\section{Suppression of compound nucleation by a steep concentration gradient}

Suppose that a compound between a metal pad and its solder nucleates in a single parent phase whose composition changes with position. The work of forming the nucleus then depends on the concentration gradient as well as on the size of the nucleus. The problems below derive this dependence from the following premises.

The system is binary and is held at fixed temperature $T$ and pressure, and $c$ denotes the atomic fraction of the solder element. The parent (index 0) and the compound (index 1) have the same volume per atom at every composition, and the nucleus is free of strain. Their Gibbs energies per unit volume, $g_0(c)$ and $g_1(c)$, depend on the local composition alone and are quadratic functions, with constant second derivatives
\begin{equation}
g_0''=k_0,\qquad g_1''=k_1,\qquad 0<k_0<k_1 .
\end{equation}
The interface between the two phases has an energy $\gamma>0$ per unit area, independent of orientation and composition. The composition of the parent depends on one coordinate $x$. This profile is held fixed while a nucleus is formed, and it is linear across the nucleus, with slope $G=dc/dx\ge0$. The work of formation $W$ is the Gibbs energy of the system with the nucleus minus that of the system without it, so that a nucleus with $W<0$ is favoured over the untransformed parent.

\subsection*{Problem 1. The driving force in a volume element}

Since $k_1>k_0$, the difference $g_1-g_0$ is a parabola with a minimum. Let the minimum lie at $c_*$ and have the value $-\Delta$, with $\Delta>0$:
\begin{equation}\label{eq:diff}
g_1(c)-g_0(c)=-\Delta+\tfrac12(k_1-k_0)(c-c_*)^2 .
\end{equation}
Find the Gibbs energy $\omega(c)$ per unit volume needed to convert parent of composition $c$ into compound in each of two modes.

(a) The converted element keeps its composition.

(b) The element exchanges atoms with the parent in the thin slice normal to $x$ that contains it, and takes the composition of lowest total Gibbs energy. The slice is an infinite reservoir, and different slices exchange no atoms.

For which compositions does conversion lower the Gibbs energy?

\paragraph{Solution.}
In mode (a), $\omega$ is the difference \eqref{eq:diff} itself.

In mode (b), let an element of volume $dV$ change its composition from $c$ to $\tilde c$. The atoms that it gains are taken from the slice, whose Gibbs energy changes by $-g_0'(c)(\tilde c-c)\,dV$. The total cost per unit volume is
\begin{equation}
\tilde\omega=g_1(\tilde c)-g_0(c)-g_0'(c)(\tilde c-c).
\end{equation}
For a quadratic $g_0$ we have $g_0(c)+g_0'(c)(\tilde c-c)=g_0(\tilde c)-\tfrac12k_0(\tilde c-c)^2$, and therefore
\begin{equation}
\tilde\omega=-\Delta+\tfrac12(k_1-k_0)(\tilde c-c_*)^2+\tfrac12k_0(\tilde c-c)^2 .
\end{equation}
The derivative with respect to $\tilde c$ is $k_1(\tilde c-c_*)-k_0(c-c_*)$, and the second derivative is $k_1>0$. The minimum thus lies at $\tilde c-c_*=(k_0/k_1)(c-c_*)$. Inserting this value gives a result of the same form as in mode (a):
\begin{equation}\label{eq:omega}
\omega(c)=-\Delta+\tfrac12K(c-c_*)^2,
\end{equation}
\begin{equation}\label{eq:K}
K=k_1-k_0\quad\text{in mode (a)},\qquad
K=\frac{k_0}{k_1}\,(k_1-k_0)\quad\text{in mode (b)}.
\end{equation}
In both modes $K$ is positive and the largest driving force is $\Delta$. Exchange within the slices reduces $K$ by the factor $k_0/k_1$.

Conversion lowers the Gibbs energy where $\omega<0$, that is, in the composition window
\begin{equation}\label{eq:delta}
|c-c_*|<\delta,\qquad \delta=\sqrt{\frac{2\Delta}{K}} .
\end{equation}
In a gradient $G>0$ this window occupies a layer of half-thickness
\begin{equation}\label{eq:w}
w=\frac{\delta}{G},
\end{equation}
centred on the plane where $c=c_*$. Any part of a nucleus that lies outside this layer raises the Gibbs energy.

\subsection*{Problem 2. The work of forming a sphere}

A spherical nucleus of radius $r$ is centred on a plane where the parent has composition $c_*+d$. Find its work of formation and the best position of its centre. Show that at this position
\begin{equation}\label{eq:W}
W(r)=a r^2-b r^3+qG^2r^5,
\end{equation}
and identify $a$, $b$ and $q$. Find the barrier for $G=0$.

\paragraph{Solution.}
Let $\xi$ be the distance along $x$ from the centre of the sphere. The slice between $\xi$ and $\xi+d\xi$ contributes a volume $\pi(r^2-\xi^2)\,d\xi$ to the nucleus, so
\begin{equation}\label{eq:Wint}
W=4\pi\gamma r^2+\pi\int_{-r}^{r}(r^2-\xi^2)\,\omega\bigl(c(\xi)\bigr)\,d\xi .
\end{equation}
With $c(\xi)-c_*=d+G\xi$, Eq.~\eqref{eq:omega} becomes $\omega=-\Delta+\tfrac12K(d^2+2dG\xi+G^2\xi^2)$. The term odd in $\xi$ integrates to zero, and the other terms require
\begin{equation}
\pi\int_{-r}^{r}(r^2-\xi^2)\,d\xi=\frac{4\pi}{3}r^3,\qquad
\pi\int_{-r}^{r}(r^2-\xi^2)\,\xi^2\,d\xi=\frac{4\pi}{15}r^5 .
\end{equation}
Hence
\begin{equation}
W=4\pi\gamma r^2-\frac{4\pi}{3}\Delta\,r^3+\frac{2\pi}{15}KG^2r^5+\frac{2\pi}{3}Kd^2r^3 .
\end{equation}
The last term is the one that depends on position, and it is positive unless $d=0$. At every radius the best centre therefore lies on the plane $c=c_*$. There $W$ has the form \eqref{eq:W}, with the positive coefficients
\begin{equation}\label{eq:abq}
a=4\pi\gamma,\qquad b=\frac{4\pi}{3}\Delta,\qquad q=\frac{2\pi}{15}K .
\end{equation}
The fifth power arises because the mean loss of driving force over the sphere grows as $G^2r^2$ and the volume grows as $r^3$.

For $G=0$ the derivative $2ar-3br^2$ has one positive zero. It is a maximum, with radius and height
\begin{equation}\label{eq:W0}
r_0=\frac{2a}{3b}=\frac{2\gamma}{\Delta},\qquad
W_0=\frac{4a^3}{27b^2}=\frac{16\pi\gamma^3}{3\Delta^2}.
\end{equation}
Beyond $r_0$ the energy falls without bound. For $G>0$, by contrast, the fifth power makes $W$ rise without bound at large $r$.

\subsection*{Problem 3. When a barrier and a minimum exist}

For arbitrary positive $a$, $b$ and $q$, and for $G>0$, find the condition under which \eqref{eq:W} has a barrier followed by a local minimum. Describe $W(r)$ when the condition fails.

\paragraph{Solution.}
Measure the radius in units of $a/b$ and the energy in units of $a^3/b^2$:
\begin{equation}\label{eq:scale}
r=\frac{a}{b}\,s,\qquad W=\frac{a^3}{b^2}\,f(s),\qquad
f(s)=s^2-s^3+\lambda s^5,\qquad \lambda=\frac{qa^2G^2}{b^3}.
\end{equation}
The shape of the curve is now set by the single number $\lambda$. Its slope can be written as
\begin{equation}\label{eq:slope}
f'(s)=s\,(2-3s+5\lambda s^3)=5s^4\bigl[\lambda-\Lambda(s)\bigr],\qquad
\Lambda(s)=\frac{3s-2}{5s^3}.
\end{equation}
The stationary points with $s>0$ are the solutions of $\Lambda(s)=\lambda$, and $f$ decreases where $\Lambda(s)>\lambda$. Now
\begin{equation}
\Lambda'(s)=\frac{6(1-s)}{5s^4}.
\end{equation}
Thus $\Lambda$ rises from negative values through zero at $s=2/3$, reaches its maximum $\Lambda(1)=1/5$, and then falls towards zero as $s\to\infty$. There are three cases.

If $0<\lambda<1/5$, the equation $\Lambda(s)=\lambda$ has two solutions, with
\begin{equation}
\tfrac23<s_-<1<s_+ .
\end{equation}
The slope $f'$ is positive below $s_-$, negative between $s_-$ and $s_+$, and positive above $s_+$. The point $s_-$ is the top of a barrier, and $s_+$ is a local minimum.

If $\lambda=1/5$, the two solutions merge at $s=1$. The slope factorises as
\begin{equation}
f'(s)=s\,(s-1)^2(s+2),
\end{equation}
which does not change sign, so $s=1$ is a horizontal inflection of an increasing function.

If $\lambda>1/5$, the slope is positive for all $s>0$.

A barrier followed by a local minimum therefore exists if and only if
\begin{equation}\label{eq:G1}
0<G^2<G_1^2,\qquad G_1^2=\frac{b^3}{5a^2q}.
\end{equation}
For $G\ge G_1$ the work of formation increases monotonically with the radius. A sphere of any size then lowers its energy by shrinking, and this is the sense in which the gradient suppresses nucleation. Moving the centre off the plane $c=c_*$ does not alter the conclusion, since the added term $(2\pi/3)Kd^2r^3$ also increases with $r$.

\subsection*{Problem 4. When the minimum has negative energy}

Find the condition under which the local minimum lies below the energy of the untransformed parent. Express both thresholds through $\gamma$, $\Delta$ and $K$, and relate them to the layer of half-thickness $w$.

\paragraph{Solution.}
At a stationary point $\lambda=\Lambda(s)$, so that $\lambda s^5=(3s^3-2s^2)/5$. Eliminating $\lambda$ from $f$ gives
\begin{equation}\label{eq:fst}
f(s_\pm)=\tfrac15\,s_\pm^2\,(3-2s_\pm).
\end{equation}
The minimum is negative if and only if $s_+>3/2$. Because $\Lambda$ decreases for $s>1$, this is equivalent to $\lambda<\Lambda(3/2)=4/27$. The minimum therefore has negative energy if and only if
\begin{equation}\label{eq:G2}
0<G^2<G_2^2,\qquad G_2^2=\frac{4b^3}{27a^2q}=\frac{20}{27}\,G_1^2 .
\end{equation}
The same threshold follows from the identity
\begin{equation}
f(s)=\tfrac1{27}\,s^2(2s-3)^2(s+3)+\Bigl(\lambda-\tfrac4{27}\Bigr)s^5 .
\end{equation}
For $\lambda\ge4/27$ neither term is negative at any $s>0$. For $\lambda<4/27$ the first term vanishes at $s=3/2$, where the second is negative.

The thresholds $\lambda=1/5$ and $\lambda=4/27$ mark two changes in the curve $f(s)=s^2-s^3+\lambda s^5$, which is plotted for five values of $\lambda$, that is, for five gradients at fixed $a$, $b$ and $q$. The curve rises monotonically for $\lambda=2/9$, has a horizontal inflection at $s=1$ for $\lambda=1/5$, and shows a barrier followed by a minimum of positive energy for $\lambda=1/6$. The minimum touches zero at $s=3/2$ for $\lambda=4/27$ and lies below the energy of the untransformed parent for $\lambda=1/7$, while the height of the barrier changes little.

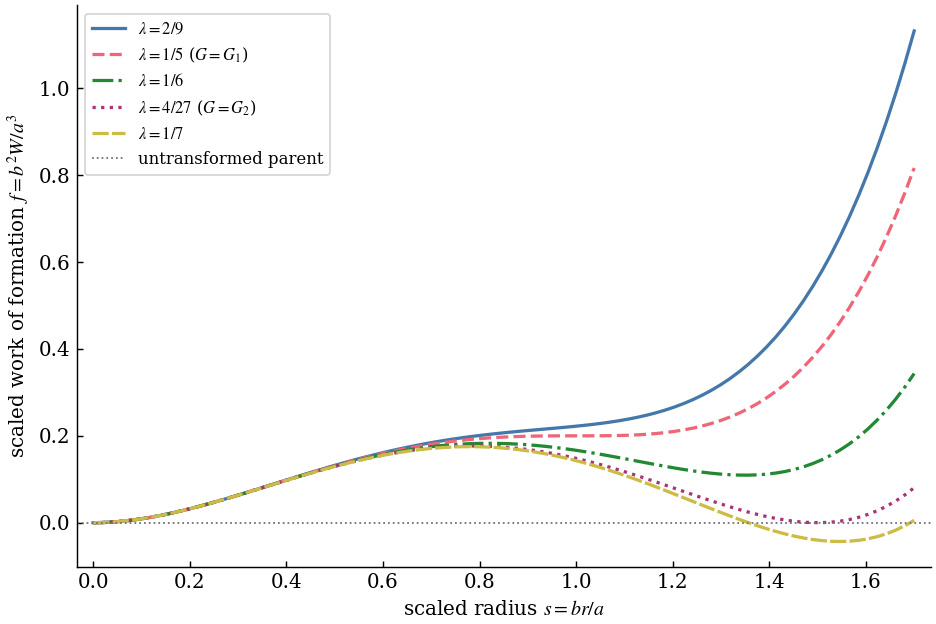

The ratio $G_2/G_1=\sqrt{20/27}=0.861$ is independent of $a$, $b$ and $q$. The two thresholds separate three regimes:
\begin{itemize}
\item For $G\ge G_1$, there is no minimum at finite radius.
\item For $G_2<G<G_1$, there is a local minimum among spheres. A barrier in $W(r)$ separates it from the untransformed parent, but its energy is positive.
\item For $0<G<G_2$, the nucleus at the minimum has negative energy and is the lowest state among spheres of all radii.
\end{itemize}

Substituting the coefficients \eqref{eq:abq} gives
\begin{equation}\label{eq:Gphys}
G_1^2=\frac{2\Delta^3}{9\gamma^2K},\qquad
G_2^2=\frac{40\,\Delta^3}{243\,\gamma^2K}.
\end{equation}
With the window \eqref{eq:delta} and the length $a/b=3\gamma/\Delta=\tfrac32r_0$, the first of these reads
\begin{equation}\label{eq:G1delta}
G_1=\frac{\delta}{a/b}=\frac{\Delta\,\delta}{3\gamma}.
\end{equation}
The condition $G<G_1$ is thus the condition $w>\tfrac32r_0$: the layer in which conversion is favourable has to be thicker than $3/2$ times the diameter of the critical nucleus in a uniform parent. At $G=G_1$ the sphere at the inflection has radius $w$ and just spans this layer. A negative minimum requires the thicker layer $w>\tfrac32\sqrt{27/20}\;r_0$.

\subsection*{Problem 5. The two radii and the height of the barrier}

For $0<G<G_1$, find the radii $r_-$ of the barrier and $r_+$ of the minimum in closed form. Determine the range of parent compositions that these spheres cover, and the largest factor by which the gradient can raise the barrier above $W_0$.

\paragraph{Solution.}
Put $u=G/G_1$, so that $5\lambda=u^2$ and the stationary condition in \eqref{eq:slope} is $3s-u^2s^3=2$. The substitution $s=(2/u)\sin\theta$ and the identity $\sin3\theta=3\sin\theta-4\sin^3\theta$ turn it into $\sin3\theta=u$. With $\varphi=\arcsin u$, which lies between $0$ and $\pi/2$, the two positive roots are
\begin{equation}\label{eq:roots}
s_-=\frac2u\sin\frac{\varphi}{3},\qquad
s_+=\frac2u\sin\frac{\pi-\varphi}{3}.
\end{equation}
The radii and their energies follow from \eqref{eq:scale} and \eqref{eq:fst}:
\begin{equation}\label{eq:rW}
r_\pm=\frac{3\gamma}{\Delta}\,s_\pm,\qquad
W_\pm=\frac{27}{20}\,W_0\,s_\pm^2\,(3-2s_\pm).
\end{equation}

A sphere of radius $r$ covers the compositions within $Gr$ of $c_*$. By \eqref{eq:G1delta}, $Gr=us\,\delta$. Since $\varphi/3$ lies between $0$ and $\pi/6$, and $(\pi-\varphi)/3$ between $\pi/6$ and $\pi/3$,
\begin{equation}\label{eq:span}
Gr_-<\delta<Gr_+<\sqrt3\,\delta .
\end{equation}
The critical nucleus lies wholly inside the favourable layer, while the nucleus at the minimum projects from it on both sides. Both involve parent compositions within $c_*\pm\sqrt3\,\delta$, so the stationary points are consistent with the premises whenever the parabolas and the linear profile hold over that interval and the interval lies between 0 and 1.

To follow the energies as the gradient changes, differentiate $f$ along either branch. The term that contains $ds_\pm/d\lambda$ is multiplied by $f'(s_\pm)=0$, which leaves
\begin{equation}
\frac{d}{d\lambda}f(s_\pm)=s_\pm^5>0 .
\end{equation}
Both energies rise with the gradient. The minimum rises faster, because $s_+>s_-$, and it meets the barrier at $G_1$. As $G$ goes from $0$ to $G_1$, the root $s_-$ goes from $2/3$ to $1$, and \eqref{eq:rW} gives
\begin{equation}\label{eq:bound}
r_0<r_-<\tfrac32\,r_0,\qquad W_0<W_-<\tfrac{27}{20}\,W_0 .
\end{equation}
At $G=G_2$ the stationary condition factorises as $(2s-3)(10s^2+15s-18)=0$. Its smaller positive root is $s_-=3(\sqrt{105}-5)/20=0.787$, for which $W_-=1.19\,W_0$.

The barrier thus stays finite up to the threshold. Nucleation is lost at $G_1$ because the descending part of the curve, between $r_-$ and $r_+$, shrinks to a point.

\subsection*{Problem 6. Nuclei of any shape}

The thresholds $G_1$ and $G_2$ refer to spheres. Keep the other premises, and allow the nucleus to be any bounded body with a piecewise smooth surface, in a parent that is unbounded normal to $x$. Find the gradient $G_s$ at and above which no such body has negative energy, and show that it cannot be lowered.

\paragraph{Solution.}
Measure $\xi$ from the plane $c=c_*$, and let $S$ be the area of the projection of the body on that plane. A line parallel to $x$ that passes through the body crosses its surface at least twice, and projection does not increase area. The surface area is therefore at least $2S$.

Along each such line the integral of $\omega$ over the part inside the body is lowest when that part coincides with the interval where $\omega<0$. It is therefore no less than
\begin{equation}
\int_{-w}^{w}\Bigl(-\Delta+\tfrac12KG^2\xi^2\Bigr)d\xi
=-2\Delta w+\tfrac23\Delta w=-\tfrac43\Delta w ,
\end{equation}
where $\tfrac12KG^2w^2=\Delta$ has been used. Adding the surface and volume bounds, and inserting $w=\delta/G$, gives
\begin{equation}\label{eq:Gs}
W\ge2\gamma S\Bigl(1-\frac{G_s}{G}\Bigr),\qquad
G_s=\frac{2\Delta\,\delta}{3\gamma}=2G_1 .
\end{equation}
For $G\ge G_s$ no body has negative energy.

For $G<G_s$, take a disc of radius $R$ and thickness $2w$ that fills the favourable layer. Its two faces and its volume reproduce the right-hand side of \eqref{eq:Gs} with $S=\pi R^2$, and its rim adds an area $4\pi Rw$:
\begin{equation}
W_{\mathrm{disc}}=2\pi\gamma R^2\Bigl(1-\frac{G_s}{G}\Bigr)+4\pi\gamma Rw .
\end{equation}
This is negative for
\begin{equation}\label{eq:R0}
R>R_0=\frac{2w}{G_s/G-1}.
\end{equation}
Such a disc exists for every $0<G<G_s$, so the bound cannot be lowered. In the interval $G_1\le G<2G_1$ the gradient removes the minimum for spheres while sufficiently wide discs have negative energy.

\subsection*{Problem 7. The gradient in an interdiffusion zone}

At time $t=0$ a pure pad metal ($c=0$, $x<0$) is brought into contact with a pure solder ($c=1$, $x>0$). Treat both as semi-infinite, and let them mix as a single parent phase with a constant interdiffusion coefficient $D$. Find the times at which the gradient on the plane $c=c_*$ passes the three thresholds. At each instant, evaluate the work of formation with the profile held fixed and replaced by its tangent on that plane.

\paragraph{Solution.}
The solution of Fick's second law, $\partial_tc=D\,\partial_x^2c$, for this initial step is
\begin{equation}\label{eq:erf}
c(x,t)=\frac12\Bigl[1+\operatorname{erf}\frac{x}{2\sqrt{Dt}}\Bigr].
\end{equation}
The composition $c_*$ is found at $x_*=2z_*\sqrt{Dt}$, where the constant $z_*$ solves $1+\operatorname{erf}z_*=2c_*$. Differentiating \eqref{eq:erf} with respect to $x$ and setting $x=x_*$ gives
\begin{equation}\label{eq:Gt}
G(t)=\frac{e^{-z_*^2}}{2\sqrt{\pi Dt}} .
\end{equation}
The gradient falls monotonically from arbitrarily large values, so it passes $G_s$, $G_1$ and $G_2$ in that order. It reaches a value $G_i$ at the time $t_i=e^{-2z_*^2}/(4\pi DG_i^2)$. Equations \eqref{eq:Gphys} and \eqref{eq:Gs} then give
\begin{equation}\label{eq:times}
t_1=\frac{9\,e^{-2z_*^2}}{8\pi}\,\frac{\gamma^2K}{D\Delta^3},\qquad
t_2=\frac{27}{20}\,t_1,\qquad t_s=\frac14\,t_1 .
\end{equation}
The parameter of Problem 5 is $u=\sqrt{t_1/t}$.

Up to $t_s$ no nucleus of any shape has negative energy. A spherical nucleus acquires a minimum after $t_1$, and that minimum becomes negative after $t_2$. These times date the changes in the energy curve, so $t_2$ is a lower bound on the time at which a sphere of negative energy can appear. All three are proportional to $K$, and by \eqref{eq:K} they are shorter in mode (b) than in mode (a) by the factor $k_0/k_1$.

\subsection*{Problem 8. Cu$_3$Sn in a Cu/Sn microbump}

The Cu pad of a microbump is in contact with liquid Sn at $T=523$~K. Model the interdiffusion zone as the single parent phase of Problem 7, with $c$ the atomic fraction of Sn, and admit Cu$_3$Sn as the one compound that can form. The driving force is assumed to be largest at the stoichiometric composition, $c_*=0.25$. The following values are assumed parameters of the model, and the results are those of the model: $\gamma=0.05$~J/m$^2$, $\Delta=0.1$~kJ/cm$^3$, $k_0=20$~kJ/cm$^3$, $k_1=100$~kJ/cm$^3$ and $D=10$~nm$^2$/s.

Find the threshold gradients and times in both modes. Then describe the spherical nucleus in mode (a) after contact times of 3~s, 5~s and 10~s. For the last time, compare the energy at the minimum with that of the same sphere in the full profile \eqref{eq:erf}.

\paragraph{Solution.}
Equation \eqref{eq:W0} contains neither $K$ nor $D$ and is common to both modes. It gives
\begin{equation}
r_0=1\ \text{nm},\qquad
W_0=1.31\ \text{eV}=29.0\,k_BT ,
\end{equation}
where $k_B$ is the Boltzmann constant. The barrier and the minimum first appear at the radius $a/b=1.50$~nm, and the minimum passes through zero energy at the radius $3a/(2b)=2.25$~nm. By \eqref{eq:bound} the barrier stays below $39.2\,k_BT$ whenever it exists.

For $c_*=1/4$ the equation $\operatorname{erf}z_*=-1/2$ has the root $z_*=-0.477$, so the best centre for a nucleus lies on the Cu side of the original contact plane. Equations \eqref{eq:K}, \eqref{eq:delta}, \eqref{eq:Gphys}, \eqref{eq:Gs} and \eqref{eq:times} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & mode (a) & mode (b)\\
\hline
$K$ (kJ/cm$^3$) & 80 & 16\\
$\delta$ & 0.0500 & 0.112\\
$G_s$ (nm$^{-1}$) & 0.0667 & 0.149\\
$G_1$ (nm$^{-1}$) & 0.0333 & 0.0745\\
$G_2$ (nm$^{-1}$) & 0.0287 & 0.0642\\
$t_s$ (s) & 1.14 & 0.227\\
$t_1$ (s) & 4.54 & 0.909\\
$t_2$ (s) & 6.13 & 1.23\\
\hline
\end{tabular}
\end{center}

The bound $\sqrt3\,\delta$ in \eqref{eq:span} is 0.0866 in mode (a) and 0.194 in mode (b). Both values are less than $c_*$, so the stationary spheres cover Sn fractions between 0 and 1, as the premises require. In mode (b) all three contact times exceed $t_2$. In mode (a) they fall in the three different regimes of Problem 4.

After 3~s the gradient \eqref{eq:Gt} is 0.0410~nm$^{-1}$, which exceeds $G_1$. Every spherical Cu$_3$Sn nucleus lowers its energy by shrinking, although the driving force on the plane $c=c_*$ has its full value $\Delta$. The gradient is already below $G_s$. The favourable layer has half-thickness $w=1.22$~nm, and by \eqref{eq:R0} a disc that fills it has negative energy if its radius exceeds 3.90~nm.

At the two later times $G<G_1$, and Eqs.~\eqref{eq:roots} and \eqref{eq:rW} give the barrier and the minimum.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $G/G_1$ & $r_-$ (nm) & $W_-/k_BT$ & $r_+$ (nm) & $W_+/k_BT$\\
\hline
5 & 0.953 & 1.29 & 37.0 & 1.84 & 32.1\\
10 & 0.674 & 1.09 & 31.9 & 3.19 & −224\\
\hline
\end{tabular}
\end{center}

After 5~s the gradient lies between $G_2$ and $G_1$. The nucleus at $r_+$ has positive energy. If it is constrained to remain spherical, it is metastable, with a barrier $W_--W_+=4.95\,k_BT$ against dissolution. After 10~s the gradient is below $G_2$, and a sphere that has crossed the barrier can lower its energy to a negative value by growing to $r_+$.

For the comparison at 10~s, keep the centre at $x_*$ and the radius at $r_+$, and insert $c(x_*+\xi,t)$ from \eqref{eq:erf} into the integral \eqref{eq:Wint}. Numerical integration gives $W=-225\,k_BT$. The tangent profile gave $-224\,k_BT$, which differs from this by 0.52 percent.

In the model microbump with conversion at fixed composition, a spherical Cu$_3$Sn nucleus therefore has no energy minimum during the first 4.54~s of contact, while $G^2\ge b^3/(5a^2q)$. Its minimum becomes negative after 6.13~s, when the diffusion length $2\sqrt{Dt}$ has grown to 15.7~nm and $G^2$ falls below $4b^3/(27a^2q)$.